\section*{Crystal-field lowering of the d edge: the ions beyond the first shell}

In the point-ion model an octahedron of anions splits the d level by $D$, and the lowest level ($t_{2g}$) lies $2D/5$ below the barycentre. A cube of the same anions at equal bond length gives the splitting $-8D/9$, and the lowest level ($e_g$) lies $8D/15$ below the barycentre. Both statements assume that the field comes from the first coordination shell alone. This page drops that assumption for sixfold Ti in SrTiO$_3$.

\subsection*{Premises}

The ions are fixed, unscreened point charges $Q_i e$ at distances $R_i$ from a cation site of cubic ($O_h$) symmetry, in the directions of the unit vectors $\mathbf u_i$. The five d orbitals share one radial function, which vanishes beyond the bond length $R$. The field is treated in first-order perturbation theory for one electron. Hopping between sites is left out, so the conduction edge is the lowest d level. We write $\kappa=e^2/(4\pi\varepsilon_0)$ and define the splitting as $\Delta=E(e_g)-E(t_{2g})$.

\subsection*{Where the assumption enters}

For $r<R$ the potential energy of the electron is
\begin{equation}
V(\mathbf r)=-\kappa\sum_i Q_i\sum_{l=0}^{\infty}\frac{r^l}{R_i^{l+1}}P_l(\hat{\mathbf r}\cdot\mathbf u_i),
\end{equation}
with Legendre polynomials $P_l$. The $l=0$ term sets the barycentre, from which all energies below are measured. Cubic symmetry removes the odd terms and $l=2$, and terms with $l>4$ have no matrix elements between d orbitals. At $l=4$ there is one cubic invariant, so
\begin{equation}
V_4=A\,r^4K(\hat{\mathbf r}),\qquad K(\mathbf u)=\frac52\left(u_x^4+u_y^4+u_z^4\right)-\frac32 .
\end{equation}
We find $A$ on the $z$ axis, where $K=1$. Averaging $P_4(u_z)$ over the three equivalent axes gives $\frac{7}{12}\,K(\mathbf u)$, hence
\begin{equation}
A=-\frac{7\kappa}{12}\sum_i\frac{Q_iK(\mathbf u_i)}{R_i^5}.
\end{equation}
The angular average of $K$ is $2/7$ in an $e_g$ orbital and $-4/21$ in a $t_{2g}$ orbital. Therefore $E(e_g)=3\Delta/5$ and $E(t_{2g})=-2\Delta/5$, with
\begin{equation}\label{eq:split}
\Delta=\frac{10}{21}A\langle r^4\rangle=-\frac{5}{18}\,\kappa\langle r^4\rangle\sum_i\frac{Q_iK(\mathbf u_i)}{R_i^5}.
\end{equation}

The assumption enters when this sum is cut off after the first shell. Six oxygen ions with an assumed charge number $Q=-2$ lie on the axes, where $K=1$, and give
\begin{equation}\label{eq:D}
D=\frac{10}{3}\,\frac{\kappa\langle r^4\rangle}{R^5}.
\end{equation}
Eight such ions at the corners of a cube have $K=-2/3$. They give $\Delta=(8/6)(-2/3)D=-8D/9$ and thus $E(e_g)=-8D/15$.

\subsection*{Restoring the outer shells}

In the cubic perovskite with lattice constant $a$, put Ti at the origin, so that $R=a/2$. The ions sit at $R\,\mathbf n$, where $\mathbf n$ is a triple of integers of length $n$. Triples with no odd entry are Ti, those with one odd entry are O, those with three are Sr, and those with two are empty. We assume the formal charge numbers $+4$ for Ti and $+2$ for Sr.

Dividing Eq.~\eqref{eq:split} by Eq.~\eqref{eq:D}, a shell of $N$ equivalent ions adds $D\delta$ to the splitting, where
\begin{equation}\label{eq:shell}
\delta=-\frac{NQK}{12\,n^5},\qquad \Delta=D(1+\eta),\qquad \eta=\sum_{\text{outer shells}}\delta .
\end{equation}
Both $a$ and $\langle r^4\rangle$ cancel from $\eta$. The sum converges absolutely, since each ion's term is bounded by a constant times $n^{-5}$ and the number of ions within distance $n$ grows as $n^3$.

The first correction comes from the cube of eight Sr ions at $n=\sqrt3$. The next comes from the octahedron of six Ti ions at $n=2$:
\begin{equation}
\delta_{\mathrm{Sr}}=+\frac89\,3^{-5/2},\qquad \delta_{\mathrm{Ti}}=-2\cdot2^{-5}=-\frac1{16}.
\end{equation}
The Sr term increases the splitting because the cubic geometry and the positive charge each reverse the sign. The Ti ions lie behind the oxygen ions and attract the $e_g$ lobes, which reduces the splitting. Their term outweighs the Sr term, so the two shells have to be taken together.

\begin{center}
\begin{tabular}{llrrrr}
Ion & $\mathbf n$ & $N$ & $K$ & $\delta$ (\%) & Running sum (\%)\\
\hline
Sr & $(1,1,1)$ & 8 & $-2/3$ & $5.70$ & $5.70$\\
Ti & $(2,0,0)$ & 6 & $1$ & $-6.25$ & $-0.55$\\
O & $(2,1,0)$ & 24 & $1/5$ & $1.43$ & $0.88$\\
Ti & $(2,2,0)$ & 12 & $-1/4$ & $0.55$ & $1.44$
\end{tabular}
\end{center}

Summing Eq.~\eqref{eq:shell} over all outer ions with $|n_x|,|n_y|,|n_z|\le M$ gives $\eta=1.08\,\%$ for $M=4$ and $\eta=1.07\,\%$ for $M=6$. We use the latter value.

The running sum jumps to 5.70 % at the Sr shell, drops to -0.55 % at the first Ti shell and then settles in much smaller steps around $\eta=1.07\,\%$. The figure shows this sum over all outer ions within a distance $nR$ of the central Ti, with the formal charges held fixed. The points mark the four shells of the table, and the horizontal line is the result for $M=6$.

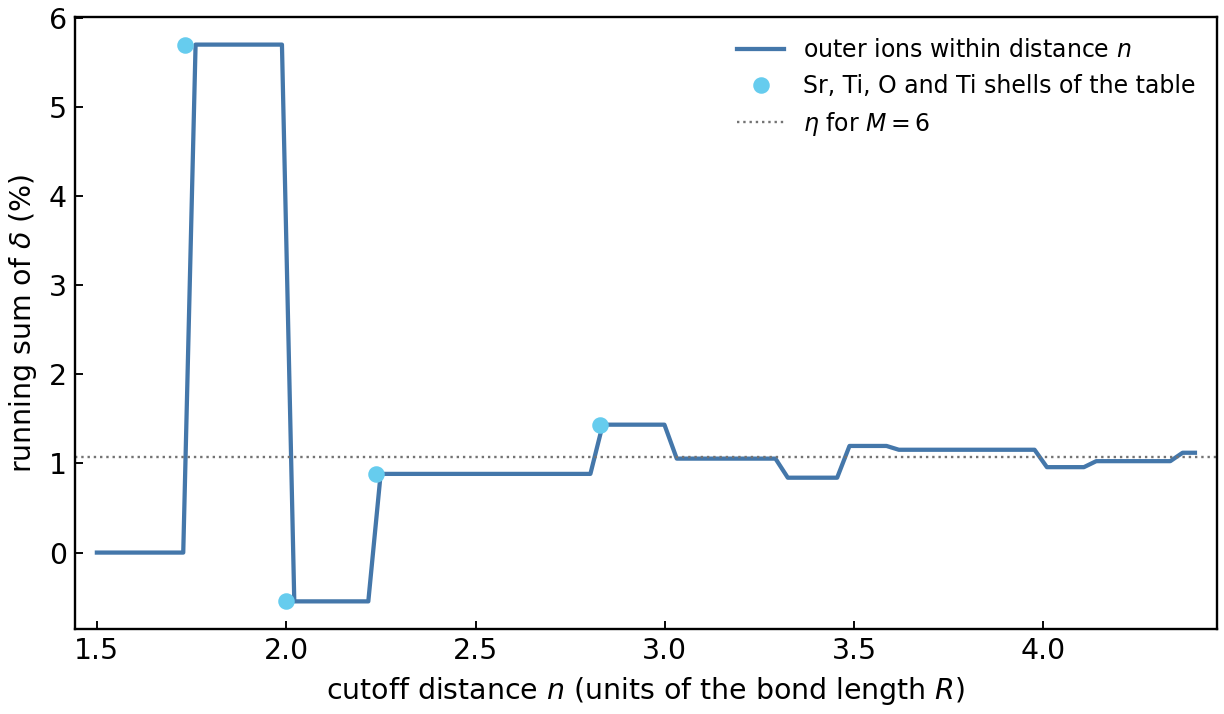

\subsection*{Size in SrTiO$_3$}

The compiled room-temperature lattice constant is $a=3.905$~\AA\ (Zhang 2017), so $R=1.9525$~\AA. For the radial moment we assume $\langle r^4\rangle=0.5$~\AA$^4$. The energies that follow are proportional to this parameter and are those of the model. Equation~\eqref{eq:D} gives $D=0.846$~eV. The edge lies below the barycentre by
\begin{equation}
L=\frac25\,D\,(1+\eta).
\end{equation}

The first shell alone gives $L=338.3$~meV. The Sr shell adds 19.3~meV, and the first Ti shell takes away 21.1~meV. All outer ions up to $M=6$ together add 3.6~meV, which makes $L=341.9$~meV.

Within the stated premises, the outer ions thus leave $t_{2g}$ as the lowest level and deepen it by about one percent of the first-shell lowering. Stopping at the Sr shell would overstate this correction by a factor of 5.3.